\section*{Question}

The harmonic vibrational free energy of fcc Al is to be found from three levels. Let $\Theta=428$ K be the compiled Debye temperature (Wikipedia), used as a fixed unit, and let $x=(\hbar\omega/k_B\Theta)^2>0$. The density $n(x)$ of the modes has unit integral, and its moments are $\mu_p=\int x^p n(x)\,dx$. The following values, made for the exercise, are rounded to six decimals:

\begin{center}
\begin{tabular}{ccccc}
$\mu_1$ & $\mu_2$ & $\mu_3$ & $\mu_4$ & $\mu_5$\\ \hline
0.616071 & 0.466107 & 0.390850 & 0.348732 & 0.324372
\end{tabular}
\end{center}

Infer the levels $x_k$ and weights $w_k$ of the three-level recursion matrix, the free energy per atom at $T=300$ K, and the errors due to rounding.

\section*{Solution}

\subsection*{1. Why three levels suffice for five moments}

Assume that $n$ has finite moments and more than $N$ points of support. Its orthonormal polynomials obey, with $p_0=1$ and $p_{-1}=0$,
\begin{equation}
x\,p_m=b_m p_{m-1}+a_m p_m+b_{m+1}p_{m+1}.
\end{equation}
The $N\times N$ matrix $J$ has diagonal $a_0,\dots,a_{N-1}$ and off-diagonal $b_1,\dots,b_{N-1}$. Its eigenvalues are $x_1<\dots<x_N$, and $w_k$ is the squared first component of eigenvector $k$.

The recurrence gives $p_m(J)e_0=e_m$ for $m<N$, where $e_0$ is the first basis vector. It also gives $P_N=b_1\cdots b_N\,p_N=\det(x-J)$, so $P_N(J)=0$. Divide a polynomial $q$ of degree at most $2N-1$ as $q=P_Ns+r$, with $s$ and $r$ of degree below $N$. Orthogonality removes $P_Ns$ from the integral, and $P_N(J)=0$ removes it from the matrix element. Hence
\begin{equation}
\sum_k w_k q(x_k)=(e_0,r(J)e_0)=\int r\,n\,dx=\int q\,n\,dx .
\end{equation}
For $N=3$ this covers $\mu_0,\dots,\mu_5$.

\subsection*{2. Inversion of the data}

Let $c_p=\int(x-\mu_1)^p n\,dx$, expanded in the $\mu_p$, and let $r=c_3/c_2$. Orthogonalising $1,\ x-\mu_1,\ (x-\mu_1)^2$ gives
\begin{equation}
a_0=\mu_1,\quad b_1^2=c_2,\quad a_1=\mu_1+r,\quad b_2^2=\frac{g}{c_2},\quad a_2=\mu_1+\frac{c_5-2rc_4+r^2c_3}{g},
\end{equation}
with $g=c_4-rc_3-c_2^2$. The data yield $a_0=0.6161$, $a_1=0.5818$, $a_2=0.5779$, $b_1=0.2942$ and $b_2=0.2896$.

Diagonalising $J$ gives the $x_k$. The Lagrange polynomial $\ell_k(x)=\prod_{j\ne k}(x-x_j)/(x_k-x_j)$ has degree 2, so $w_k=\int\ell_k n\,dx$ follows from $\mu_1$ and $\mu_2$.

\subsection*{3. Errors of levels and weights}

For a fixed polynomial $q=\sum_p q_px^p$ of degree at most 5, vary the quadrature identity to first order:
\begin{equation}
\sum_k\left[q(x_k)\,\delta w_k+w_kq'(x_k)\,\delta x_k\right]=\sum_{p=1}^{5}q_p\,\delta\mu_p .
\end{equation}
Insert in turn
\begin{equation}
A_k=\left[1-2\ell_k'(x_k)(x-x_k)\right]\ell_k^2,\qquad B_k=(x-x_k)\,\ell_k^2 .
\end{equation}
At the nodes $A_k$ has value $\delta_{jk}$ and slope zero, and $B_k$ has value zero and slope $\delta_{jk}$. With $[\,\cdot\,]_p$ the coefficient of $x^p$,
\begin{equation}
\delta w_k=\sum_{p=1}^5[A_k]_p\,\delta\mu_p,\qquad \delta x_k=\frac1{w_k}\sum_{p=1}^5[B_k]_p\,\delta\mu_p .
\end{equation}
Rounding means $|\delta\mu_p|\le\varepsilon=0.0000005$. Replacing each coefficient by its modulus and each $\delta\mu_p$ by $\varepsilon$ gives the first-order bounds:

\begin{center}
\begin{tabular}{cccccc}
$k$ & $x_k$ & bound on $|\delta x_k|$ & $w_k$ & bound on $|\delta w_k|$ & $\hbar\omega_k$ (meV)\\ \hline
1 & 0.1762 & 0.00022 & 0.2275 & 0.00031 & 15.5\\
2 & 0.5967 & 0.00031 & 0.4894 & 0.00008 & 28.5\\
3 & 1.0029 & 0.00011 & 0.2832 & 0.00025 & 36.9
\end{tabular}
\end{center}

\subsection*{4. Free energy and its error}

With three modes per atom and zero-point energy included,
\begin{equation}
F=3k_BT\int f\,n\,dx,\qquad f(x)=\ln\left[2\sinh(s\sqrt x)\right],\qquad s=\frac{\Theta}{2T}.
\end{equation}
The three levels give
\begin{equation}
F_3=3k_BT\sum_k w_kf(x_k)=6.481\ \mathrm{meV}.
\end{equation}

\textbf{Rounding.} Let $H=\sum_k[f(x_k)A_k+f'(x_k)B_k]$, which matches $f$ and $f'$ at the nodes. The variation of $F_3$ involves these values alone, so
\begin{equation}
\delta F_3=3k_BT\sum_{p=1}^5[H]_p\,\delta\mu_p,\qquad |\delta F_3|\le 3k_BT\,\varepsilon\sum_{p=1}^5\left|[H]_p\right|=0.0021\ \mathrm{meV}.
\end{equation}

\textbf{Truncation.} The Hermite remainder is $f-H=f^{(6)}(\xi_x)P_3^2/6!$. Assume that $\int fn\,dx$ is finite. Since $\int P_3^2n\,dx=b_1^2b_2^2b_3^2$, the mean value theorem gives, for some $\xi>0$,
\begin{equation}
\int f\,n\,dx-\sum_kw_kf(x_k)=\frac{f^{(6)}(\xi)}{6!}\,b_1^2b_2^2b_3^2 .
\end{equation}
For general $N$ the factor is $f^{(2N)}(\xi)\,b_1^2\cdots b_N^2/(2N)!$. The product formula for $\sinh$ gives
\begin{equation}
f^{(6)}(x)=-\frac{5!}{2x^6}-\sum_{m=1}^{\infty}\frac{5!}{(x+m^2\pi^2/s^2)^6}<0 .
\end{equation}
Thus $F<F_3$ for the exact moments. The size of the difference requires $b_3$, hence $\mu_6$, which the data do not contain.

\subsection*{5. What the levels say about the spectrum}

For $k<N$ take $Q$ of degree at most $2N-2$ with $Q(x_j)=1$ for $j\le k$, $Q(x_j)=0$ for $j>k$, and $Q'(x_j)=0$ for $j\ne k$. Rolle's theorem adds $N-2$ zeros of $Q'$ between nodes of equal value. These $2N-3$ zeros exhaust $Q'$ and are simple. As $Q$ falls from $x_k$ to $x_{k+1}$, each node $j\ne k$ is a minimum. Therefore $Q\ge1$ for $x\le x_k$ and $Q\ge0$ beyond. Integrating $Qn$ gives the upper bound below; for $k=N$ it is normalisation. Reflection $x\to-x$ gives the lower one:
\begin{equation}
\sum_{j<k}w_j\le\int_{x\le x_k}n\,dx\le\sum_{j\le k}w_j .
\end{equation}
Here the fraction of modes with $x\le x_2$ lies between 0.227 and 0.717, up to the rounding errors of the weights.

The bounds on the fraction of modes at the levels extend to every $x$, because this fraction cannot fall as $x$ grows; they are plotted for the tabulated moments, together with the summed weights of the three levels. At each $x_k$ the jump of the three-level staircase spans exactly the range allowed there. Between neighbouring levels the allowed range is wider, and from $x_1$ to $x_2$ it reaches from zero to 0.717.

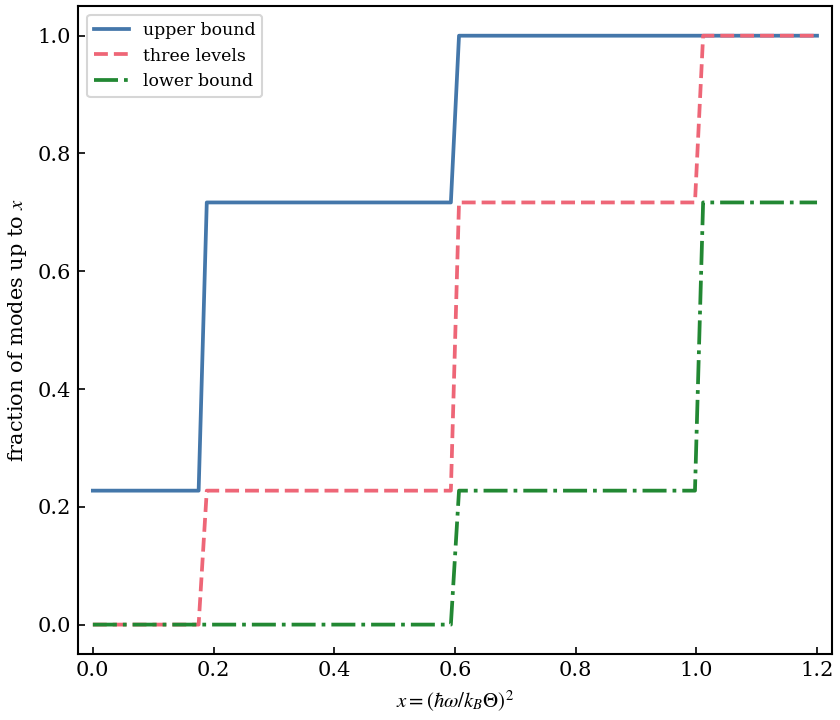

